\section*{Turn-off loss with a self-snubbing junction capacitance}

\subsection*{Premises and conventions}

A transistor switches an inductive load that is clamped to a bus of voltage $V_B$ by a freewheeling diode. Time $t=0$ is the start of the channel-current fall.

\begin{enumerate}
\item The load current $I>0$ is constant during the transition.
\item The gate drive imposes a linear fall of the channel current, whatever the drain voltage:
\begin{equation}
i_{ch}(t)=I\left(1-\frac{t}{t_f}\right),\quad 0\le t\le t_f;\qquad i_{ch}=0,\quad t>t_f .
\end{equation}
\item The drain-source voltage $v$ starts at $v(0)=0$; the on-state drop is set to zero.
\item One capacitance lies across the channel. It is the differential capacitance
\begin{equation}
C(v)=\frac{dq}{dv}=k\,v^{-1/2},\qquad k>0 \text{ constant}.
\end{equation}
\item The diode is ideal: it blocks with zero current while $v<V_B$ and conducts with zero drop at $v=V_B$. The circuit has no stray inductance and no other capacitance.
\end{enumerate}

The channel loss is the energy dissipated in the channel,
\begin{equation}
E_{ch}=\int_0^{t_f} v\,i_{ch}\,dt .
\end{equation}
The capacitor current is excluded from this integral, because it stores energy instead of dissipating it.

\subsection*{Step 1: charge as a function of voltage}

With $q=0$ at $v=0$, integration of the differential capacitance gives
\begin{equation}
q(v)=\int_0^v k\,u^{-1/2}\,du=2k\sqrt v
\quad\Longrightarrow\quad
v=\frac{q^2}{4k^2}.
\end{equation}
The capacitance diverges at $v=0$, but the integral converges. The charge is therefore a well-defined state variable from the start of the transition.

\subsection*{Step 2: voltage during the current fall}

While the diode blocks, Kirchhoff's current law at the drain sends the rest of the load current into the capacitance:
\begin{equation}
\frac{dq}{dt}=I-i_{ch}=\frac{I t}{t_f},\qquad q(0)=0
\quad\Longrightarrow\quad
q(t)=\frac{I t^2}{2t_f}.
\end{equation}
Inserting this in $v=q^2/(4k^2)$ gives
\begin{equation}
v(t)=\frac{I^2t^4}{16k^2t_f^2}.
\end{equation}
At the end of the fall the voltage is
\begin{equation}
V_f\equiv v(t_f)=\frac{I^2t_f^2}{16k^2},
\qquad
v(t)=V_f\left(\frac{t}{t_f}\right)^4 .
\end{equation}
Since $v$ increases with $t$, the diode blocks throughout $0\le t<t_f$ if
\begin{equation}
\frac{I^2t_f^2}{16k^2}\le V_B .
\end{equation}
This is the condition for the loss formula of Step 3.

\subsection*{Step 3: channel loss}

Put $x=t/t_f$, so that $dt=t_f\,dx$:
\begin{equation}
E_{ch}=I t_f V_f\int_0^1 x^4(1-x)\,dx
=I t_f V_f\left(\frac15-\frac16\right)
=\frac{I t_f V_f}{30}.
\end{equation}
Substituting $V_f$ gives the result
\begin{equation}
\boxed{E_{ch}=\frac{I^3t_f^3}{480\,k^2}},
\qquad \frac{I^2t_f^2}{16k^2}\le V_B .
\end{equation}
Within the condition, the loss does not depend on $V_B$. Halving $t_f$ at fixed $I$ and $k$ divides it by 8; doubling $k$ at fixed $I$ and $t_f$ divides it by 4.

\subsection*{Step 4: energy balance}

The energy stored at $t_f$ follows from $dE=v\,dq=v\,C(v)\,dv$:
\begin{equation}
E_C(V_f)=\int_0^{V_f}k\sqrt v\,dv=\frac23 kV_f^{3/2}
=\frac{I^3t_f^3}{96k^2}.
\end{equation}
The total energy entering the drain terminal during the fall is
\begin{equation}
\int_0^{t_f}vI\,dt=I t_fV_f\int_0^1x^4dx=\frac{I t_fV_f}{5}
=\frac{I^3t_f^3}{80k^2}.
\end{equation}
The two parts add up correctly:
\begin{equation}
\frac1{480}+\frac1{96}=\frac{1+5}{480}=\frac1{80}.
\end{equation}
One sixth of the energy entering by $t_f$ is dissipated in the channel; five sixths are stored.

\subsection*{Step 5: the rest of the voltage rise}

Let $V_f\le V_B$. For $t>t_f$ the full current $I$ charges the capacitance until $v=V_B$:
\begin{equation}
q(t)=\frac{I t_f}{2}+I(t-t_f)=I\left(t-\frac{t_f}{2}\right).
\end{equation}
Setting $q=2k\sqrt{V_B}$ gives the time at which the bus voltage is reached,
\begin{equation}
t_r=\frac{t_f}{2}+\frac{2k\sqrt{V_B}}{I}.
\end{equation}
The channel current is zero in this interval, so $E_{ch}$ gains nothing. The drain-terminal current equals $I$ up to $t_r$, and the terminal energy is
\begin{equation}
E_{term}=\int_0^{t_r}vI\,dt=E_{ch}+\frac23kV_B^{3/2}.
\end{equation}
To obtain the turn-off channel loss from the terminal energy, the stored energy must be subtracted.

\subsection*{Step 6: constant capacitance}

Replace $C(v)$ by a constant $C$ and keep the other premises. Then $q=Cv$, and
\begin{equation}
v(t)=\frac{I t^2}{2Ct_f},\qquad
E_{ch}^{(C)}=\frac{I^2t_f^2}{2C}\int_0^1x^2(1-x)\,dx
=\frac{I^2t_f^2}{24C}.
\end{equation}
The condition is now $I t_f/(2C)\le V_B$.

For a comparison at equal charge and equal voltage at $t_f$, choose $C=I t_f/(2V_f)$. Then
\begin{equation}
E_{ch}^{(C)}=\frac{I t_fV_f}{12},\qquad
\frac{E_{ch}}{E_{ch}^{(C)}}=\frac{12}{30}=\frac25 .
\end{equation}
The junction law gives the smaller loss because $x^4<x^2$ for $0<x<1$: its voltage is lower at every instant inside the fall, while the channel current is the same.

\subsection*{Step 7: when the diode clamps during the fall}

If $V_f>V_B$, the voltage reaches the bus at $x=s$, where
\begin{equation}
V_f s^4=V_B,\qquad s=\left(\frac{V_B}{V_f}\right)^{1/4}<1 .
\end{equation}
For $s<x<1$ the voltage stays at $V_B$, the capacitor current is zero, and the diode carries $I x>0$. The loss has two parts:
\begin{align}
E_{ch}&=I t_f\left[V_f\int_0^s x^4(1-x)\,dx+V_B\int_s^1(1-x)\,dx\right]\\
&=I t_fV_B\left[\frac{s}{5}-\frac{s^2}{6}+\frac{(1-s)^2}{2}\right]\\
&=I t_fV_B\left(\frac12-\frac{4s}{5}+\frac{s^2}{3}\right).
\end{align}
At $s=1$ the bracket equals $1/30$, which joins the result of Step 3 continuously. For $k\to0$ at fixed $I$, $t_f$ and $V_B$, one has $s\to0$ and $E_{ch}\to I V_Bt_f/2$, the loss with the full bus voltage across the channel during the whole fall.

The channel loss in units of $I t_fV_B$ is plotted against $V_f/V_B$, with $V_f=I^2t_f^2/(16k^2)$ also where the diode clamps; in these units no other parameter remains. Up to $V_f=V_B$ the loss follows the boxed formula. Beyond this point it falls below the continuation of that formula and slowly approaches the limit 1/2.

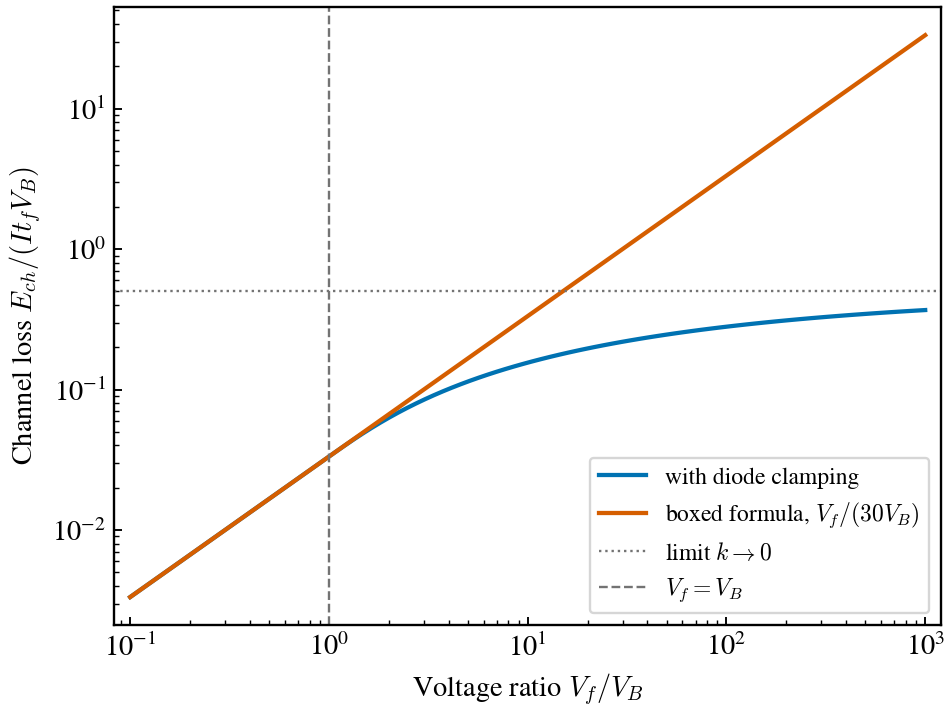

\subsection*{Numerical illustration}

Take a model switch of the 650 V SiC MOSFET class, turning off $I=$ 20 A with $t_f=$ 5 ns. The bus voltage is assumed to be 400 V, and the differential output capacitance at that voltage is assumed to be 120 pF. The results below belong to this model.

The capacitance coefficient is
\begin{equation}
k=C(V_B)\sqrt{V_B}=2.40\ \mathrm{nF\,V^{1/2}} .
\end{equation}
First check the condition:
\begin{equation}
V_f=\frac{I^2t_f^2}{16k^2}=109\ \mathrm{V}<V_B .
\end{equation}
The diode therefore blocks throughout the current fall, and the boxed formula applies:
\begin{equation}
E_{ch}=\frac{I^3t_f^3}{480k^2}=362\ \mathrm{nJ}.
\end{equation}
The voltage reaches the bus at $t_r=$ 7.30 ns, after the channel current has ended. The energy then stored in the capacitance is $\frac23kV_B^{3/2}=$ 12800 nJ, which exceeds the channel loss by a factor of 35.4. Using the terminal energy as the turn-off channel loss would therefore overstate it by this stored energy.